# Vacuum decay rate and pair creation rate in parallel electric and magnetic fields

## Premises and definitions

A uniform, constant electric field turns the vacuum of a charged quantum field into a state that contains pairs. We derive two rates for this process: the rate at which the probability of finding no pair decreases, and the rate at which the mean number of pairs grows.

We use Heaviside–Lorentz units with $\hbar=c=1$ until the numerical illustration. The particles have mass $m>0$ and charge $e>0$, and the antiparticles have charge $-e$. The results hold under three premises.

1. The fields $E>0$ and $B>0$ are classical, uniform, constant and directed along $z$. The case $B=0$ is obtained as a limit.
2. The charged field is a Dirac field or a complex scalar field, minimally coupled to the external field and to nothing else. The pairs do not radiate, do not interact with one another and do not change $E$ or $B$. This is the one-loop theory.
3. The initial state is the vacuum. The electric field acts for a time $T$ in a volume $V$, and rates are defined as coefficients of $VT$ in the limit of large $V$ and $T$.

Let $J$ be the number of pairs present at the end, and $P_{\rm vac}$ the probability that $J=0$. The **pair creation rate** $\mathcal R$ and the **vacuum decay rate** $w$ are defined by

$$
\langle J\rangle=\mathcal R\,VT,\qquad P_{\rm vac}=e^{-wVT}. \tag{1}
$$

The one-loop effective Lagrangian $\mathcal L$ is defined by $\langle 0_{\rm out}|0_{\rm in}\rangle=\exp(i\mathcal L\,VT)$. The squared modulus of this amplitude is $P_{\rm vac}$, so

$$
w=2\,\mathrm{Im}\,\mathcal L. \tag{2}
$$

A Poisson distribution has $P_{\rm vac}=e^{-\langle J\rangle}$ and would give $w=\mathcal R$. To find the true relation we compute the whole distribution of $J$, and then recover $w$ independently from the poles of the proper-time integrand.

## Separation into independent modes

Choose the gauge $A^0=0$, $\mathbf A=(0,Bx,-Et)$. The canonical momentum $k$ along $z$ is conserved, and the kinetic momentum along $z$ is

$$
p(t)=k+eEt.
$$

The transverse kinetic momenta obey $[\Pi_x,\Pi_y]=ieB$. This is the algebra of a harmonic oscillator, so $\boldsymbol\Pi_\perp^2$ has the Landau eigenvalues $(2l+1)eB$ with $l=0,1,2,\dots$. Each level has $eB/2\pi$ states per unit transverse area.

**Scalar field.** The Klein–Gordon equation for the amplitude $f(t)$ of one mode is

$$
\ddot f+(p^2+m_\perp^2)f=0,\qquad m_\perp^2=m^2+(2l+1)eB. \tag{3}
$$

**Dirac field.** Write the Hamiltonian as $H=\alpha_z p(t)+H_\perp$, with $H_\perp=\boldsymbol\alpha_\perp\cdot\boldsymbol\Pi_\perp+\beta m$. The Dirac matrices anticommute and $\alpha_x\alpha_y=i\Sigma_z$, so that $H_\perp^2=m^2+\boldsymbol\Pi_\perp^2-eB\,\Sigma_z$. The eigenvalues of this operator are

$$
m_\perp^2=m^2+(2l+1-\sigma)eB,\qquad \sigma=\pm1. \tag{4}
$$

Each pair of labels $(l,\sigma)$ supplies two spinor states per Landau state. Since $\alpha_z$ anticommutes with $H_\perp$, it maps an eigenvector of $H_\perp$ with eigenvalue $m_\perp$ to one with eigenvalue $-m_\perp$. The problem therefore splits into two-dimensional blocks, one for each $(l,\sigma)$, each Landau state and each $k$. We call such a block a mode. In the basis that diagonalises $\alpha_z$,

$$
i\frac{d}{dt}\begin{pmatrix}f\\ g\end{pmatrix}
=\begin{pmatrix}p&m_\perp\\ m_\perp&-p\end{pmatrix}\begin{pmatrix}f\\ g\end{pmatrix}. \tag{5}
$$

Differentiating the first row and using both rows to remove $g$ gives $\ddot f+(p^2+m_\perp^2+ieE)f=0$.

Both spins are now covered by one equation. With $\tau=p/\sqrt{eE}$, $\lambda=m_\perp^2/eE$ and primes for derivatives with respect to $\tau$,

$$
f''+(\tau^2+\lambda+i\kappa)f=0, \tag{6}
$$

where $\kappa=1$ for the Dirac field and $\kappa=0$ for the scalar field.

## Pair creation in one mode

The substitution $\xi=-(1+i)\tau$ turns (6) into Weber's equation,

$$
\frac{d^2f}{d\xi^2}+\Big(\nu+\frac12-\frac{\xi^2}{4}\Big)f=0,\qquad \nu=\frac{\kappa-1}{2}-\frac{i\lambda}{2}.
$$

One solution is the parabolic cylinder function $D_\nu(\xi)$. Its leading asymptotic forms for large $|\xi|$ are

$$
D_\nu(\xi)\sim \xi^\nu e^{-\xi^2/4},\qquad |\arg\xi|<\frac{3\pi}{4},
$$

$$
D_\nu(\xi)\sim \xi^\nu e^{-\xi^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}\,\xi^{-\nu-1}e^{\xi^2/4},\qquad -\frac{5\pi}{4}<\arg\xi<-\frac{\pi}{4}. \tag{7}
$$

Early times, $\tau\to-\infty$, have $\arg\xi=\pi/4$ and fall under the first form. Late times have $\arg\xi=-3\pi/4$ and fall under the second.

The factor $e^{-\xi^2/4}=e^{-i\tau^2/2}$ oscillates with the instantaneous frequency $p$, which is negative in the past and positive in the future. Thus $D_\nu$ is the solution of purely negative frequency in the past, and the first term of (7) is its positive-frequency part in the future. At equal $|\tau|$ the two factors $\xi^\nu$ differ by a rotation of $\xi$ through $-\pi$. The conversion amplitude is therefore $v=e^{-i\pi\nu}$, with

$$
N\equiv|v|^2=e^{-\pi\lambda}=\exp\!\Big(-\frac{\pi m_\perp^2}{eE}\Big). \tag{8}
$$

The function (8) is the same for both spins, and $0<N<1$ because $m>0$. The probabilities it implies depend on the statistics.

**Dirac field.** For $\kappa=1$ the second term of (7) falls as $1/\tau$, so $N$ is the ratio of $|f|^2$ in the future to $|f|^2$ in the past. The first row of (5) gives $g=(if'-\tau f)/\sqrt\lambda$, which vanishes in the past for our solution. For large $|p|$ the component $f$ carries the energy $p$. A particle that starts in the negative-energy level of the block therefore ends in the positive-energy level with probability $N$, and by unitarity stays in the negative-energy level with probability $1-N$.

In the vacuum the negative-energy level is filled and the positive-energy level is empty. The transition leaves a particle and a hole, which is one pair. The probabilities of $j$ pairs in the mode are

$$
P_0=1-N,\qquad P_1=N,\qquad P_j=0\quad(j\ge2). \tag{9}
$$

**Scalar field.** For $\kappa=0$ both terms of (7) fall as $|\tau|^{-1/2}$, the normalisation factor of a Klein–Gordon mode of frequency $|p|$. The second term is the part that still has negative frequency. Call its amplitude relative to the incoming wave $u$. Collecting the moduli of the complex powers, and using $|\Gamma(\tfrac12+\tfrac{i\lambda}{2})|^2=\pi/\cosh(\pi\lambda/2)$, we find

$$
|u|^2=\frac{2\pi\,e^{-\pi\lambda/2}}{|\Gamma(\frac12+\frac{i\lambda}{2})|^2}=1+e^{-\pi\lambda}=1+N.
$$

Let $b$ and $d$ annihilate particles and antiparticles. Expanding the field once in incoming and once in outgoing modes gives

$$
b_{\rm out}=u^*b_{\rm in}+v\,d^\dagger_{\rm in},\qquad d^\dagger_{\rm out}=v^*b_{\rm in}+u\,d^\dagger_{\rm in}.
$$

Since $|u|^2-|v|^2=1$, the inverse relation is $b_{\rm in}=u\,b_{\rm out}-v\,d^\dagger_{\rm out}$. Charge is conserved in each mode, so the initial vacuum is a superposition $\sum_j c_j|j,j\rangle$ of outgoing states with $j$ particles and $j$ antiparticles. The condition $b_{\rm in}|0_{\rm in}\rangle=0$ requires $u\,c_{j+1}=v\,c_j$. Normalising this geometric sequence yields

$$
P_j=\frac{1}{1+N}\Big(\frac{N}{1+N}\Big)^j. \tag{10}
$$

Set $\eta=+1$ for the Dirac field and $\eta=-1$ for the scalar field. The distributions (9) and (10) then share the generating function

$$
\sum_j P_j\,\zeta^j=\big[1-\eta(1-\zeta)N\big]^{\eta},\qquad 0\le\zeta\le1. \tag{11}
$$

Its derivative at $\zeta=1$ shows that $N$ is the mean number of pairs in the mode for either statistics.

## Summation over modes

Equation (6) contains $t$ and $k$ through $\tau$ alone. A mode is therefore converted around the moment when its kinetic momentum passes through zero, over an interval that does not depend on $T$. The modes that make this passage while the field acts have $k$ in an interval of length $eET$. Those whose conversion is cut short by the beginning or the end of the field occupy a range of $k$ independent of $T$, and by premise 3 they do not contribute to the rates.

There are $dk/2\pi$ longitudinal states per unit length. Multiplying by the Landau degeneracy, we obtain the number of modes converted per unit volume and time, for each value of $l$ and, in the Dirac case, of $\sigma$:

$$
\rho=\frac{eB}{2\pi}\,\frac{eE}{2\pi}=\frac{e^2EB}{4\pi^2}. \tag{12}
$$

The modes are independent, so the generating function $G(\zeta)=\langle\zeta^J\rangle$ is the product of the factors (11). Take the logarithm and expand it in powers of $N$. The series converges absolutely because $N<1$, and it gives

$$
\ln G(\zeta)=-VT\sum_{n=1}^\infty\frac{\eta^{n+1}}{n}\,(1-\zeta)^n\,S_n,
\qquad S_n=\rho\sum_{\rm levels}N^n. \tag{13}
$$

The sums over levels are geometric series. From here on $x$ and $y$ denote the dimensionless quantities

$$
x=\exp\!\Big(-\frac{\pi m^2}{eE}\Big),\qquad y=\frac{\pi B}{E}.
$$

For the Dirac spectrum (4), $m_\perp^2=m^2$ occurs once, for $l=0$ and $\sigma=1$. Each higher value $m^2+2reB$, with $r=1,2,\dots$, occurs twice. Hence

$$
S_n^{\rm D}=\rho\,x^n\Big(1+2\sum_{r=1}^\infty e^{-2rny}\Big)=\rho\,x^n\coth ny. \tag{14}
$$

For the scalar spectrum (3),

$$
S_n^{\rm sc}=\rho\,x^n\sum_{l=0}^\infty e^{-(2l+1)ny}=\frac{\rho\,x^n}{2\sinh ny}. \tag{15}
$$

## The two rates

The probability of no pair is $G(0)$, and the mean number of pairs is the derivative of $\ln G$ at $\zeta=1$. Every term of (13) survives at $\zeta=0$. In the derivative at $\zeta=1$, each term with $n\ge2$ keeps a factor $1-\zeta$ and vanishes. Comparison with (1) gives the central relation

$$
w=\sum_{n=1}^\infty\frac{\eta^{n+1}}{n}\,S_n,\qquad \mathcal R=S_1. \tag{16}
$$

**The pair creation rate is the first term of the series for the vacuum decay rate.** Written out for the Dirac field,

$$
w_{\rm D}=\frac{e^2EB}{4\pi^2}\sum_{n=1}^\infty\frac1n\coth\!\Big(\frac{n\pi B}{E}\Big)e^{-n\pi m^2/eE},
\qquad
\mathcal R_{\rm D}=\frac{e^2EB}{4\pi^2}\coth\!\Big(\frac{\pi B}{E}\Big)e^{-\pi m^2/eE}. \tag{17}
$$

For the scalar field,

$$
w_{\rm sc}=\frac{e^2EB}{8\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n}\,\frac{e^{-n\pi m^2/eE}}{\sinh(n\pi B/E)},
\qquad
\mathcal R_{\rm sc}=\frac{e^2EB}{8\pi^2}\,\frac{e^{-\pi m^2/eE}}{\sinh(\pi B/E)}. \tag{18}
$$

As $B\to0$, both $B\coth(n\pi B/E)$ and $B/\sinh(n\pi B/E)$ tend to $E/n\pi$. In a purely electric field, therefore,

$$
w_{\rm D}=\frac{(eE)^2}{4\pi^3}\sum_{n=1}^\infty\frac{e^{-n\pi m^2/eE}}{n^2},
\qquad
w_{\rm sc}=\frac{(eE)^2}{8\pi^3}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}\,e^{-n\pi m^2/eE}, \tag{19}
$$

and $\mathcal R_{\rm D}=2\mathcal R_{\rm sc}=(eE)^2x/4\pi^3$.

The index $n$ counts powers in the expansion of a logarithm. It is not a number of pairs: a Dirac mode holds at most one pair, yet it contributes to every $n$. The higher terms describe the departure from Poisson statistics. The variance of $J$ is the sum of the first and second derivatives of $\ln G$ at $\zeta=1$, so

$$
\langle J^2\rangle-\langle J\rangle^2=VT\,(S_1-\eta S_2). \tag{20}
$$

This is smaller than the mean for fermions and larger than the mean for bosons.

## The poles of the proper-time integrand

We now compute $w$ from (2). In Euclidean space the Gaussian integral over a complex scalar field gives the inverse determinant of $m^2+\Pi^2$, where $\Pi$ is the kinetic four-momentum. The integral over a Dirac field gives the square root of the determinant of the squared Dirac operator, which is $m^2+\Pi^2$ plus a spin term. Each logarithm is represented as $\ln M=-\int_0^\infty ds\,s^{-1}e^{-sM}$, up to a constant independent of the fields.

Take a Euclidean field of strength $B$ in the plane transverse to $z$, and of strength $\mathcal B$ in the plane of $z$ and Euclidean time. The first plane contributes to the trace of $e^{-s\Pi^2}$, per unit area, the Landau sum

$$
\frac{eB}{2\pi}\sum_{l=0}^\infty e^{-(2l+1)eBs}=\frac{eB}{4\pi\sinh eBs},
$$

and the second plane contributes the same with $\mathcal B$ in place of $B$. The spin term has the four eigenvalues $\pm eB\pm e\mathcal B$, so the Dirac trace carries the further factor $4\cosh(eBs)\cosh(e\mathcal Bs)$. The scalar Lagrangian is the integral of $s^{-1}e^{-m^2s}$ times the trace per unit four-volume. The Dirac Lagrangian is $-\tfrac12$ times the corresponding integral.

Continuation to a real electric field, $\mathcal B\to iE$, gives the Heisenberg–Euler and Weisskopf Lagrangians:

$$
\mathcal L_{\rm D}=-\frac{1}{8\pi^2}\int_0^\infty\frac{ds}{s^3}\,e^{-m^2s}\Big[e^2EBs^2\cot(eEs)\coth(eBs)-1-\frac{e^2s^2}{3}(B^2-E^2)\Big],
$$

$$
\mathcal L_{\rm sc}=\frac{1}{16\pi^2}\int_0^\infty\frac{ds}{s^3}\,e^{-m^2s}\Big[\frac{e^2EBs^2}{\sin(eEs)\sinh(eBs)}-1+\frac{e^2s^2}{6}(B^2-E^2)\Big]. \tag{21}
$$

In each bracket we have subtracted the first two terms of the expansion about $s=0$. The first subtraction removes the field-independent vacuum energy. The second is proportional to the Maxwell Lagrangian and renormalises the charge. With them the integrals converge at $s=0$. They are real and have no poles at $s>0$, so they do not affect the imaginary part.

The integrands have simple poles on the path of integration, at

$$
s_n=\frac{n\pi}{eE},\qquad n=1,2,\dots
$$

The Feynman boundary condition decides how these are passed. The real-time propagator is an integral of $e^{-i(m^2-i0)s'}$ over $s'>0$, which corresponds to $s=is'$. The contour is rotated to the real axis through the first quadrant, and so it runs above the poles. Each small semicircle is traversed clockwise and contributes $-i\pi$ times the residue. The remaining principal value is real. Thus

$$
2\,\mathrm{Im}\,\mathcal L=-2\pi\sum_{n=1}^\infty \mathrm{Res}_n, \tag{22}
$$

where $\mathrm{Res}_n$ is the residue at $s_n$ of the integrand, prefactor included.

Near $s_n$ the singular parts of $\cot(eEs)$ and $1/\sin(eEs)$ are $1/[eE(s-s_n)]$ and $(-1)^n/[eE(s-s_n)]$. With $eEs_n=n\pi$, $eBs_n=ny$ and $e^{-m^2s_n}=x^n$, the residues are

$$
\mathrm{Res}_n^{\rm D}=-\frac{e^2EB}{8\pi^2}\,\frac{x^n\coth ny}{n\pi},
\qquad
\mathrm{Res}_n^{\rm sc}=\frac{e^2EB}{16\pi^2}\,\frac{(-1)^n x^n}{n\pi\sinh ny}.
$$

Both equal $-\eta^{n+1}S_n/2\pi n$. Inserting them in (22) reproduces the series (16) term by term. The sum over all poles gives the vacuum decay rate, and the pole nearest the origin gives the pair creation rate.

## Size of the difference

A Dirac mode contributes $-\ln(1-N)>N$ to $wVT$, and a scalar mode contributes $\ln(1+N)<N$, while each contributes $N$ to $\mathcal RVT$. Hence $w_{\rm D}>\mathcal R_{\rm D}$ and $w_{\rm sc}<\mathcal R_{\rm sc}$ at every field strength.

For the Dirac field, (17) gives the relative excess

$$
\delta\equiv\frac{w_{\rm D}}{\mathcal R_{\rm D}}-1=\sum_{n=2}^\infty\frac{x^{n-1}}{n}\,\frac{\tanh y}{\tanh ny}. \tag{23}
$$

The hyperbolic tangent vanishes at zero and is increasing and concave for positive argument, so $1/n\le\tanh y/\tanh ny\le1$. With the dilogarithm $\mathrm{Li}_2(x)=\sum_{n\ge1}x^n/n^2$, it follows that

$$
\frac{\mathrm{Li}_2(x)}{x}\le\frac{w_{\rm D}}{\mathcal R_{\rm D}}\le\frac{-\ln(1-x)}{x}. \tag{24}
$$

At fixed $E$ the lower bound is reached as $B\to0$ and the upper bound as $B\to\infty$. For $eE\ll m^2$, the leading term of $\delta$ lies between $x/4$ and $x/2$, and the two rates agree up to an exponentially small fraction. For $B=0$ and $eE\gg m^2$ we have $x\to1$, and (19) gives $w/\mathcal R\to\pi^2/6$ for the Dirac field and $\pi^2/12$ for the scalar field.

The magnetic field acts differently on the two spins. By (14), the lowest Dirac level has $m_\perp=m$ whatever the value of $B$, and it receives the fraction $\tanh y$ of all pairs. For $y\gg1$ the rate $\mathcal R_{\rm D}$ approaches $\rho x$ and grows in proportion to $B$. The lowest scalar level has $m_\perp^2=m^2+eB$, and the ratio $\mathcal R_{\rm sc}/\mathcal R_{\rm D}=1/(2\cosh y)$ falls exponentially with $B$.

## Illustration: a model field region

For electrons and positrons, in SI units, the quantities in (17) and (23) are

$$
\rho=\frac{e^2EB}{4\pi^2\hbar^2},\qquad x=e^{-\pi E_c/E},\qquad y=\frac{\pi cB}{E},\qquad E_c=\frac{m^2c^3}{e\hbar},
$$

where $E_c$ = 1.32 × 10¹⁸ V/m.

Take as a model a cylinder with an assumed radius of 100 m and an assumed height of 100 m. It is filled with an assumed uniform magnetic field of 4 × 10⁹ T along its axis. A uniform electric field parallel to $B$ is held fixed, as premises 1 and 2 require, for the light-crossing time of the height, $T$ = 3.34 × 10⁻⁷ s. The volume is $V$ = 3.14 × 10⁶ m³. The numbers for this model count only the terms proportional to $VT$ in $\langle J\rangle$ and $\ln P_{\rm vac}$. They leave out the contributions of the boundary and of switching the field on and off.

The table gives $\mathcal R_{\rm D}=\rho x\coth y$ and the excess (23) for four assumed values of $E$.

| $E$ (V/m) | $x$ | $\mathcal R_{\rm D}$ (m⁻³ s⁻¹) | $\mathcal R_{\rm D}VT$ | $\delta$ |
|---|---|---|---|---|
| 3 × 10¹⁶ | 6.58 × 10⁻⁶¹ | 4.61 × 10⁻⁶ | 4.84 × 10⁻⁶ | 3.29 × 10⁻⁶¹ |
| 4 × 10¹⁶ | 7.30 × 10⁻⁴⁶ | 6.83 × 10⁹ | 7.16 × 10⁹ | 3.65 × 10⁻⁴⁶ |
| 5 × 10¹⁶ | 7.78 × 10⁻³⁷ | 9.09 × 10¹⁸ | 9.53 × 10¹⁸ | 3.89 × 10⁻³⁷ |
| 6 × 10¹⁶ | 8.11 × 10⁻³¹ | 1.14 × 10²⁵ | 1.19 × 10²⁵ | 4.05 × 10⁻³¹ |

The magnetic length $\sqrt{\hbar/eB}$ is 4.06 × 10⁻¹³ m. The distance $mc^2/eE$ over which the electric field supplies one rest energy is 1.70 × 10⁻¹¹ m at the weakest field of the table. Both are far smaller than the dimensions of the cylinder, in accord with premise 3. The electric field corresponds to a charge $\varepsilon_0EA$ on an end face of area $A$. At the strongest field of the table, the charge $e\mathcal R_{\rm D}VT$ of either sign carried by the pairs is the small fraction 1.1 × 10⁻⁴ of this, in accord with premise 2.

The product $\mathcal R_{\rm D}VT$ equals one at $E$ = 3.29 × 10¹⁶ V/m, which is 0.0248 $E_c$. There $\delta$ = 6.2 × 10⁻⁵⁶, and the factor $e^{-w_{\rm D}VT}=e^{-(1+\delta)}$ = 0.368, equals the Poisson value to the figures shown.

The excess $\delta$ depends on $E$ and $B$ but not on $V$ or $T$, so it can be evaluated without reference to the cylinder. For the same $B$ and a stronger assumed field $E$ = 10¹⁸ V/m, we have $y$ = 3.77, and the lowest Landau level receives 99.89 per cent of the pairs. The bounds (24) confine $\delta$ between 0.394 and 0.791 per cent, and the sum (23) gives 0.790 per cent, close to the upper bound. This is the amount by which $2\,\mathrm{Im}\,\mathcal L$ exceeds $\mathcal R_{\rm D}$ at these field strengths under premises 1 to 3.

How strong must the electric field be before the two rates differ appreciably? The figure shows $w/\mathcal R$ against $E$ from (17) and (18), for the electron mass and the model field $B$ = 4 × 10⁹ T, together with the Dirac bounds (24) and the strong-field limits $\pi^2/6$ and $\pi^2/12$ found for $B=0$. Both ratios stay close to the Poisson value of one until $E$ is comparable to $E_c$; beyond that the scalar ratio falls below one, while the Dirac ratio rises, following the upper bound at first and approaching the lower bound as $y=\pi cB/E$ becomes small.

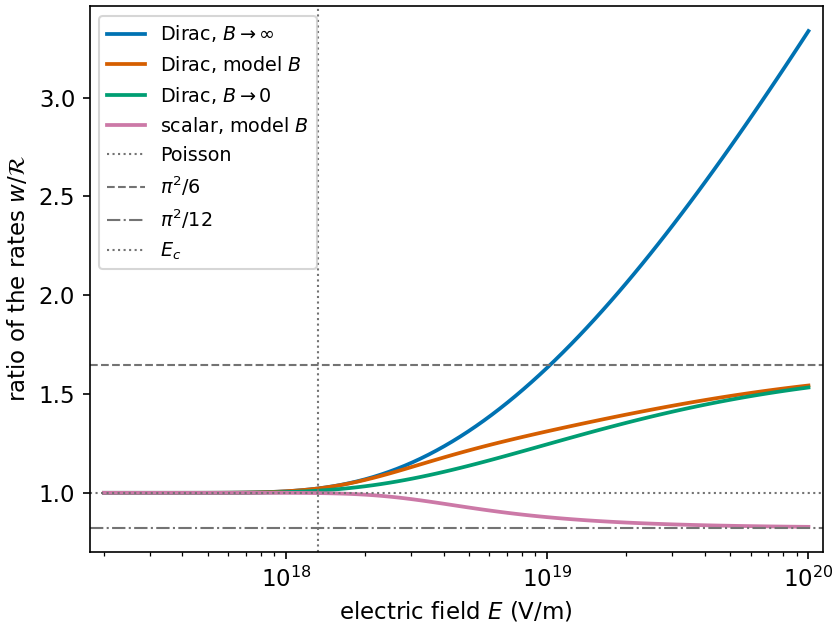

